# Fractional revivals and the time scales of a wave packet

## Conventions

The Hamiltonian is independent of time and has discrete levels $E_n$, numbered upward, with one normalised eigenvector $|n\rangle$ chosen for each level. The levels are the values at integer $n$ of a smooth function $E(n)$, whose derivatives at a central integer $n_0$ are written $E'$, $E''$, $E'''$. We take $E'>0$ and $E''\neq0$, and $s=\pm1$ is the sign of $E''$.

With $k=n-n_0$ and the common phase $e^{-iE_{n_0}t/\hbar}$ removed, a packet evolves for $t\ge0$ as

$$|\psi(t)\rangle=\sum_{k=-K}^{K}c_k\,e^{-i(E_{n_0+k}-E_{n_0})t/\hbar}\,|n_0+k\rangle ,\qquad K\ll n_0 .\tag{1}$$

The weights $w_k=|c_k|^2$ sum to one, and a bar denotes the average $\overline{f}=\sum_k w_kf_k$. The return amplitude is $A(t)=\langle\psi(0)|\psi(t)\rangle$ and the return probability is $P=|A|^2$.

A *Gaussian packet* has positive coefficients $c_k\propto e^{-k^2/4\sigma^2}$, with $\sigma\ge1$ and $e^{-K^2/2\sigma^2}\ll1$. In closed formulas for it we let $k$ run over all integers and use the normalisation and moments of the continuous Gaussian: $w_k=e^{-k^2/2\sigma^2}/(\sigma\sqrt{2\pi})$, $\overline{k^4}=3\sigma^4$ and $\overline{k^6}=15\sigma^6$.

## Problem 1. Three times from one spectrum

*Expand the phases in (1) about $n_0$ and assign a time to each of the first three orders. Interpret the first time for one-dimensional motion with Bohr–Sommerfeld levels.*

**Solution.** Taylor's formula gives $E_{n_0+k}-E_{n_0}=E'k+E''k^2/2+E'''k^3/6+\dots$ Taking a factor $2\pi$ out of the phase, and writing $s_3$ for the sign of $E'''$, we have

$$\frac{(E_{n_0+k}-E_{n_0})\,t}{\hbar}=2\pi\left(\frac{kt}{T_{\rm cl}}+s\,\frac{k^2t}{T_{\rm rev}}+s_3\frac{k^3t}{T_{\rm super}}+\dots\right),\tag{2}$$

$$T_{\rm cl}=\frac{2\pi\hbar}{|E'|},\qquad T_{\rm rev}=\frac{4\pi\hbar}{|E''|},\qquad T_{\rm super}=\frac{12\pi\hbar}{|E'''|}.\tag{3}$$

These are the classical period, the revival time and the superrevival time. Since $k$, $k^2$ and $k^3$ are integers, each term of (2) is a multiple of $2\pi$ for every $k$ when $t$ equals its own time.

Keeping one term or two terms of (2) defines the states

$$|\psi_{\rm cl}(t)\rangle=\sum_kc_k\,e^{-2\pi ikt/T_{\rm cl}}|n_0+k\rangle,\qquad |\psi_2(t)\rangle=\sum_kc_k\,e^{-2\pi i(kt/T_{\rm cl}+sk^2t/T_{\rm rev})}|n_0+k\rangle .\tag{4}$$

The state $\psi_{\rm cl}$ has the period $T_{\rm cl}$. The Bohr–Sommerfeld rule sets the action of a closed orbit to $J(E)=2\pi\hbar(n-\delta)$, with a constant $\delta$. Differentiating with respect to $n$ gives $dJ/dE=2\pi\hbar/E'$. Because $dJ/dE$ is the period of the orbit, $T_{\rm cl}$ is the classical period at the energy $E_{n_0}$.

## Problem 2. The hierarchy for a power law

*Find the ratios of the three times for $E(n)=C(n-\delta)^\gamma$ with $C\gamma>0$ and $\gamma\neq1,2$. Apply the result to the Coulomb spectrum of hydrogen.*

**Solution.** Put $\nu=n_0-\delta$. Each differentiation lowers the power by one, so $E''=(\gamma-1)E'/\nu$ and $E'''=(\gamma-2)E''/\nu$. Inserting these in (3) gives

$$\frac{T_{\rm rev}}{T_{\rm cl}}=\frac{2\nu}{|\gamma-1|},\qquad \frac{T_{\rm super}}{T_{\rm rev}}=\frac{3\nu}{|\gamma-2|}.\tag{5}$$

Both ratios grow in proportion to $\nu$. At fixed $\gamma$ and large $\nu$ the times are therefore ordered as $T_{\rm cl}\ll T_{\rm rev}\ll T_{\rm super}$.

The Coulomb levels $E_n\propto-1/n^2$ have $\gamma=-2$ and $\delta=0$. For hydrogen this gives $T_{\rm rev}=\tfrac23n_0T_{\rm cl}$ and $T_{\rm super}=\tfrac34n_0T_{\rm rev}$.

## Problem 3. How the packet spreads

*For a Gaussian packet, calculate $A_2(t)=\langle\psi(0)|\psi_2(t)\rangle$ and find the time over which its peaks decay. Find also the overlap of two states $\psi_{\rm cl}$ taken at different times.*

**Solution.** Poisson's summation formula, $\sum_kf(k)=\sum_l\int f(x)\,e^{2\pi ilx}dx$ with $l$ running over the integers, turns the sum over levels into Gaussian integrals. The quadratic phase changes the exponent $-x^2/2\sigma^2$ into $-(1+i\theta)x^2/2\sigma^2$, where

$$\theta=\frac{s\,t}{T_{\rm sp}},\qquad T_{\rm sp}=\frac{T_{\rm rev}}{4\pi\sigma^2}.$$

Completing the square in each integral gives, with the principal branch of the root,

$$A_2(t)=\frac{1}{\sqrt{1+i\theta}}\sum_l\exp\left[-\frac{2\pi^2\sigma^2\,(t/T_{\rm cl}-l)^2}{1+i\theta}\right].\tag{6}$$

The modulus of term $l$ contains the factor $\exp[-2\pi^2\sigma^2(t/T_{\rm cl}-l)^2/(1+\theta^2)]$. As long as $1+\theta^2\ll2\pi^2\sigma^2$, the terms form separate peaks, one per classical period. At whole multiples of $T_{\rm cl}$ the return probability is then $(1+\theta^2)^{-1/2}$, which falls to $1/\sqrt2$ at the *spreading time* $T_{\rm sp}$. When $\theta^2$ reaches the order of $2\pi^2\sigma^2$, neighbouring peaks overlap and interfere.

The overlap of two states $\psi_{\rm cl}$ is the same sum without the quadratic phase. Setting $\theta=0$ gives

$$G(u)=\langle\psi_{\rm cl}(t)|\psi_{\rm cl}(t+uT_{\rm cl})\rangle=\sum_kw_ke^{-2\pi iku}=\sum_le^{-2\pi^2\sigma^2(u-l)^2}.\tag{7}$$

## Problem 4. Rational fractions of the revival time

*Let $p$ and $q$ be coprime positive integers. Show, for arbitrary $c_k$, that $\psi_2$ at $t=(p/q)T_{\rm rev}$ is a superposition of time-shifted copies of $\psi_{\rm cl}$.*

**Solution.** At this time the quadratic phase factor is $e^{-2\pi ispk^2/q}$. It is unchanged by $k\to k+q$, because $(k+q)^2-k^2$ is a multiple of $q$. A sequence of period $q$ has a finite Fourier expansion,

$$e^{-2\pi ispk^2/q}=\sum_{j=0}^{q-1}a_j\,e^{-2\pi ijk/q}.$$

Each factor $e^{-2\pi ijk/q}$ has a phase linear in $k$, and in (4) it advances the time argument of $\psi_{\rm cl}$ by $jT_{\rm cl}/q$.

To cover nearby times as well, write $t=(p/q)T_{\rm rev}+\tau$. Let $\Psi(t)$ be the state obtained from $\psi_2(t)$ by holding the quadratic phase at its value for $\tau=0$. Inserting the expansion, and inverting it to find $a_j$, gives

$$|\Psi(t)\rangle=\sum_{j=0}^{q-1}a_j\,\Big|\psi_{\rm cl}\Big(t+\frac jq\,T_{\rm cl}\Big)\Big\rangle,\qquad a_j=\frac1q\sum_{k=0}^{q-1}e^{2\pi i(jk-spk^2)/q}.\tag{8}$$

At $\tau=0$ the states $\Psi$ and $\psi_2$ coincide, which proves the claim. The amplitudes $a_j$ are quadratic Gauss sums and do not depend on the $c_k$. The superposition (8) is called a *fractional revival*.

## Problem 5. Counting the copies

*Evaluate $|a_j|^2$ and find the number, weight and spacing of the copies. Write out the cases $p/q=1$, $1/2$ and $1/4$.*

**Solution.** Multiply the sum for $a_j$, with index $k$, by its complex conjugate, with index $k'$. The summand has period $q$, so we may put $k=k'+d$ and let $d$ run from $0$ to $q-1$:

$$|a_j|^2=\frac1{q^2}\sum_{d=0}^{q-1}e^{2\pi i(jd-spd^2)/q}\sum_{k'=0}^{q-1}e^{-4\pi ispdk'/q}.$$

The inner geometric sum equals $q$ if $q$ divides $2pd$ and vanishes otherwise. Since $p$ and $q$ are coprime, the condition is that $q$ divides $2d$.

For odd $q$ this leaves the single term $d=0$. For even $q$ it leaves $d=0$ and $d=q/2$. In that case $p$ is odd, and the second term has the phase factor $(-1)^je^{-i\pi spq/2}=(-1)^{j+q/2}$. Hence

$$|a_j|^2=\frac1q\quad(q\text{ odd}),\qquad |a_j|^2=\frac{1+(-1)^{j+q/2}}{q}\quad(q\text{ even}).\tag{9}$$

**There are $N=q$ copies for odd $q$ and $N=q/2$ copies for even $q$. Each has the weight $|a_j|^2=1/N$, and successive copies are shifted by $T_{\rm cl}/N$.** For even $q$ the occupied indices $j$ are those with the parity of $q/2$.

- For $p/q=1$ the quadratic factor is $1$, and $\Psi(t)=\psi_{\rm cl}(t)$.
- For $p/q=1/2$ the factor is $(-1)^k$, and $\Psi(t)=\psi_{\rm cl}(t+T_{\rm cl}/2)$. This is a single packet, half a period out of step with $\psi_{\rm cl}(t)$.
- For $p/q=1/4$ the factor is $1$ for even $k$ and $-is$ for odd $k$. This gives two copies:

$$|\Psi(t)\rangle=\frac{e^{-is\pi/4}\,|\psi_{\rm cl}(t)\rangle+e^{is\pi/4}\,|\psi_{\rm cl}(t+T_{\rm cl}/2)\rangle}{\sqrt2}.$$

Different copies are at least $T_{\rm cl}/N$ apart, modulo the period. For a Gaussian packet each term of their overlap (7) is therefore at most $e^{-2\pi^2\sigma^2/N^2}$. The copies are *resolved*, meaning nearly orthogonal, when $N^2\ll2\pi^2\sigma^2$.

## Problem 6. How long the description holds

*Bound the distance between the full state (1) and the superposition (8). Deduce the return probability at a fractional revival, and place the new time scale in the hierarchy.*

**Solution.** Define the remainder of the quadratic expansion,

$$r_k=E_{n_0+k}-E_{n_0}-E'k-\tfrac12E''k^2 .$$

Component $k$ of $\psi(t)$ is that of $\Psi(t)$ multiplied by $e^{-i\chi_k}$, where $\chi_k=r_kt/\hbar+2\pi sk^2\tau/T_{\rm rev}$. Since $|e^{-i\chi}-1|\le|\chi|$, the squared distance between the states is at most $\overline{\chi^2}$. The triangle inequality, applied to the two parts of $\chi_k$, then gives

$$\|\psi-\Psi\|\le\eta=\frac{t}{T_{\rm err}}+2\pi\sqrt{\overline{k^4}}\;\frac{|\tau|}{T_{\rm rev}},\qquad T_{\rm err}=\frac{\hbar}{\sqrt{\overline{r^2}}}.\tag{10}$$

This argument also holds for approximate values of $E'$ and $E''$, provided the same values enter (3) and $r_k$. For a Gaussian packet, keeping the cubic term $r_k\approx E'''k^3/6$ gives

$$T_{\rm err}\approx\frac{T_{\rm super}}{2\pi\sqrt{15}\,\sigma^3}.\tag{11}$$

From (7) and (8), $\langle\psi(0)|\Psi(t)\rangle=\sum_ja_jG(t/T_{\rm cl}+j/q)$. Choose $t$ so that $t/T_{\rm cl}+j/q$ is an integer for one occupied $j$. That copy coincides with the initial state and contributes a term of modulus $N^{-1/2}$. Let $G_N$ be the largest modulus of the overlap between different copies. The Cauchy–Schwarz inequality and (10) give

$$\Big|\,|A(t)|-N^{-1/2}\Big|\le\eta+\frac{N-1}{\sqrt N}\,G_N .\tag{12}$$

For resolved copies and small $\eta$, the return probability at such a time is thus close to $1/N$. By (9), $j=0$ is occupied for odd $q$ and $j=q/2$ for even $q$. We may therefore take integer $t/T_{\rm cl}$ for odd $q$ and half-integer $t/T_{\rm cl}$ for even $q$.

For a power-law spectrum, (5) and (11) give

$$\frac{T_{\rm sp}}{T_{\rm cl}}=\frac{\nu}{2\pi|\gamma-1|\sigma^2},\qquad \frac{T_{\rm err}}{T_{\rm rev}}\approx\frac{3\nu}{2\pi\sqrt{15}\,|\gamma-2|\sigma^3}.$$

With $\sigma\ge1$ and sufficiently large $\nu/\sigma^3$, the order is $T_{\rm cl}<T_{\rm sp}<T_{\rm rev}<T_{\rm err}<T_{\rm super}$. Increasing $\sigma$ resolves more copies, but shortens $T_{\rm err}$ in proportion to $\sigma^{-3}$.

## Problem 7. The gravitational well

*A point atom of mass $M$ moves vertically in uniform gravity $g$ above a mirror at height $y=0$. Assume that the mirror is an impenetrable wall and that the atom is otherwise isolated. Find the levels and the three times for $n_0\gg1$.*

**Solution.** The Hamiltonian is $-(\hbar^2/2M)\,\partial_y^2+Mgy$ on $y>0$. Introduce the units of length and energy

$$\ell=\left(\frac{\hbar^2}{2M^2g}\right)^{1/3},\qquad \varepsilon=Mg\ell=\frac{\hbar^2}{2M\ell^2}.$$

With $x=y/\ell$ and $E_n=\varepsilon z_n$, the eigenfunctions obey $\varphi_n''=(x-z_n)\varphi_n$ and $\varphi_n(0)=0$, where primes on $\varphi$ denote derivatives with respect to $x$. The decaying solution is the Airy function $\mathrm{Ai}(x-z_n)$, and the wall requires $\mathrm{Ai}(-z_n)=0$.

For large $z$, $\mathrm{Ai}(-z)$ oscillates as $\sin(\tfrac23z^{3/2}+\tfrac\pi4)$. This fixes the first term of the known asymptotic expansion of the zeros,

$$z_n\simeq\zeta_n+\frac{5}{48\,\zeta_n^2},\qquad \zeta_n=\left[\frac{3\pi}{2}\left(n-\frac14\right)\right]^{2/3}.\tag{13}$$

We define the times from the leading term $\varepsilon\zeta_n$. It is a power law with $\gamma=2/3$, $\nu=n_0-1/4$ and $s=-1$. Write $\zeta=\zeta_{n_0}$, so that $h=\ell\zeta$ is the classical turning height at the energy $\varepsilon\zeta$.

From (13), $\nu=2\zeta^{3/2}/3\pi$ and $E'=\pi\varepsilon/\sqrt\zeta$, so $T_{\rm cl}=2\sqrt\zeta\,\hbar/\varepsilon$. Using $\hbar/\varepsilon=\sqrt{2\ell/g}=2M\ell^2/\hbar$ and the ratios (5), we obtain

$$T_{\rm cl}=2\sqrt{\frac{2h}{g}},\qquad T_{\rm rev}=6\nu\,T_{\rm cl}=\frac{16Mh^2}{\pi\hbar},\qquad T_{\rm super}=\frac{9\nu}{4}\,T_{\rm rev}.\tag{14}$$

The first is twice the time of free fall from $h$. At a given height $T_{\rm cl}$ does not depend on the mass, and $T_{\rm rev}$ does not depend on $g$.

## Problem 8. Where a copy is

*Find the mean height in the state $\psi_{\rm cl}$ for a Gaussian packet in this well. Take real, normalised eigenfunctions, with $\varphi_n'(0)$ of sign $(-1)^{n-1}$.*

**Solution.** Let $x_{mn}=\int_0^\infty x\,\varphi_m\varphi_n\,dx$ and $D_{mn}=\int_0^\infty\varphi_m\varphi_n'\,dx=-D_{nm}$. Integrate the two expressions $x(\varphi_m\varphi_n''-\varphi_m''\varphi_n)$ and $(\varphi_m'\varphi_n')'$ over $x>0$. The eigenvalue equation and integration by parts give

$$(z_m-z_n)\,x_{mn}=-2D_{mn},\qquad \varphi_m'(0)\,\varphi_n'(0)=\delta_{mn}+(z_m-z_n)D_{mn}.$$

For $m=n$ the second relation shows that $\varphi_n'(0)=(-1)^{n-1}$. For $m\neq n$ we eliminate $D_{mn}$. The diagonal element follows from the virial theorem, by which the potential energy in a linear well is two thirds of the total:

$$x_{mn}=\frac{2\,(-1)^{m-n+1}}{(z_m-z_n)^2}\quad(m\neq n),\qquad x_{nn}=\frac23z_n .\tag{15}$$

To leading order in $K/\nu$, levels with $m-n=d$ are separated by $z_m-z_n=\pi d/\sqrt\zeta$. Completing the square gives $\sum_kc_kc_{k+d}=e^{-d^2/8\sigma^2}$. Collecting the terms $\pm d$, we find the mean height at $t=uT_{\rm cl}$:

$$Y(u)=h\left[\frac23+\frac4{\pi^2}\sum_{d=1}^\infty\frac{(-1)^{d+1}}{d^2}\,e^{-d^2/8\sigma^2}\cos2\pi du\right].\tag{16}$$

Without the Gaussian factors this is the Fourier series of $h(1-4u^2)=h-gt^2/2$ on $|u|\le1/2$, repeated periodically. That is the path of a classical atom released from rest at $h$. The factors convolve this path with a Gaussian in $u$ of standard deviation $1/(4\pi\sigma)$. Copy $j$ in (8) follows the smoothed path with $u=t/T_{\rm cl}+j/q$; it is at the top for integer $u$ and at the bounce for half-integer $u$.

## Problem 9. Bouncing caesium atoms

*Take a caesium atom with $M=$ 132.905 amu and $g=$ 9.81 m/s². Assume a Gaussian packet with $n_0=$ 300, $\sigma=$ 2 and $K=$ 12. (a) Evaluate the time scales. (b) Describe the state at $T_{\rm rev}/4$. (c) Compare the return probabilities at several fractional revivals with $1/N$.*

**Solution.** The results below belong to the model of the ideal mirror with this assumed packet. In (1) and in $r_k$ we use both terms of (13), without expanding in $k$.

**(a)** The units are $\ell=$ 227 nm and $\varepsilon=$ 3.06 × 10⁻¹² eV. The turning height is $h=$ 28.5 µm, and (16) puts the initial mean height at 28.3 µm. Equations (14) and (10) and the definition of $T_{\rm sp}$ give:

| Time | Meaning | Value |
|---|---|---|
| $T_{\rm cl}$ | one bounce | 4.82 ms |
| $T_{\rm sp}$ | decay of the return peaks | 0.173 s |
| $T_{\rm rev}$ | quadratic phases return | 8.67 s |
| $T_{\rm err}$ | remainder phases reach 1 rad rms | 30.2 s |
| $T_{\rm super}$ | cubic phases return | 5850 s |

The five times have the order found in Problem 6. The cubic estimate (11) gives 30.1 s for $T_{\rm err}$. After 36 bounces, the whole number nearest to $T_{\rm sp}/T_{\rm cl}$, the full sum (1) gives $P=$ 0.705, and the spreading law of Problem 3 gives 0.705.

**(b)** At $T_{\rm rev}/4=$ 2.17 s we have $t/T_{\rm cl}=3\nu/2=3n_0/2-3/8$. Since $n_0$ is even, the two copies sit at $u=-3/8$ and $u=1/8$, modulo one.

By (16), the first is rising, with a mean height of 12.3 µm. The second is falling, with a mean height of 26.6 µm. With $s=-1$ their amplitudes are $e^{i\pi/4}/\sqrt2$ and $e^{-i\pi/4}/\sqrt2$. Summing over the levels gives a distance $\|\psi-\Psi\|=$ 0.0710 between the full state and this two-copy state, below the bound $\eta=$ 0.0717 from (10).

**(c)** For each fraction we take the last time before $(p/q)T_{\rm rev}$ at which $t/T_{\rm cl}$ is an integer (odd $q$) or a half-integer (even $q$). The return probability is

$$P(t)=\Big|\sum_kw_k\,e^{-i\varepsilon(z_{n_0+k}-z_{n_0})t/\hbar}\Big|^2 .$$

| $p/q$ | $N$ | $t/T_{\rm cl}$ | $t$ (s) | $1/N$ | $P$ | $\eta$ |
|---|---|---|---|---|---|---|
| 1/8 | 4 | 224.5 | 1.08 | 1/4 | 0.244 | 0.043 |
| 1/6 | 3 | 299.5 | 1.44 | 1/3 | 0.332 | 0.054 |
| 1/4 | 2 | 449.5 | 2.17 | 1/2 | 0.497 | 0.075 |
| 1/3 | 3 | 599 | 2.89 | 1/3 | 0.330 | 0.108 |
| 1/2 | 1 | 898.5 | 4.33 | 1 | 0.981 | 0.161 |
| 1 | 1 | 1798 | 8.67 | 1 | 0.936 | 0.299 |

The copies are resolved in every row, since the overlap factor $e^{-2\pi^2\sigma^2/N^2}$ is at most 0.0072 for $N\le4$. In every row $\sqrt P$ differs from $N^{-1/2}$ by less than $\eta$, in agreement with (12). The fractions $1/6$ and $1/3$ both give three copies, as (9) requires.

How do the separate copies show themselves in the return probability? The figure follows $P$ for the caesium packet with $n_0=$ 300 and $\sigma=$ 2 through a little more than one bounce, around four of the fractions, with time measured from the value $t_0$ listed in the corresponding row of the table. The copies pass through the initial state one after another, so $P$ has $N$ peaks per classical period, spaced by $T_{\rm cl}/N$ and each of height close to $1/N$.

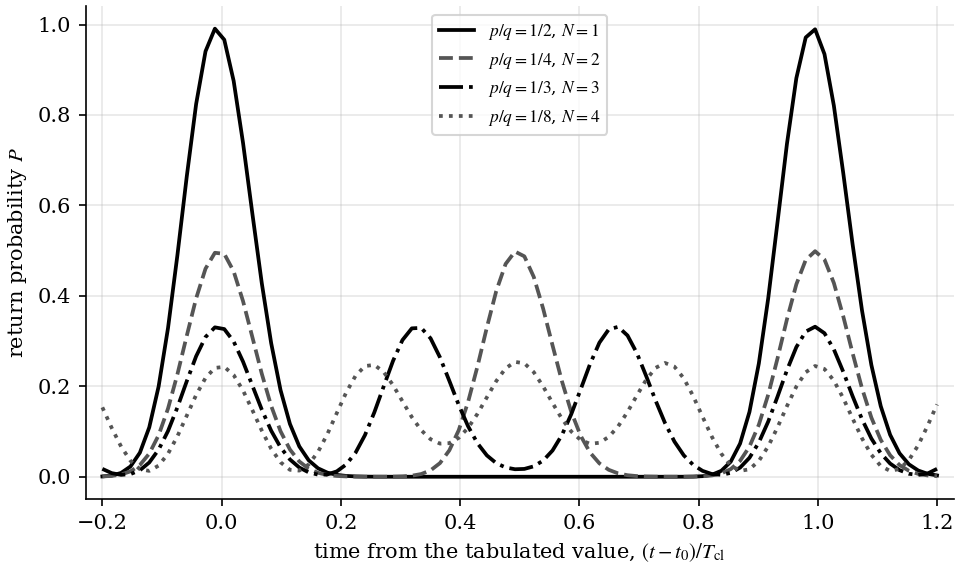

In the row for $1/2$, a classical atom released from $h$ is at the mirror, whereas the caesium packet is back in its initial state at the top with probability 0.981. Near $T_{\rm rev}$ the packet is again in step with the classical atom. The remainder phases have by then about doubled, and the return probability has the lower value 0.936.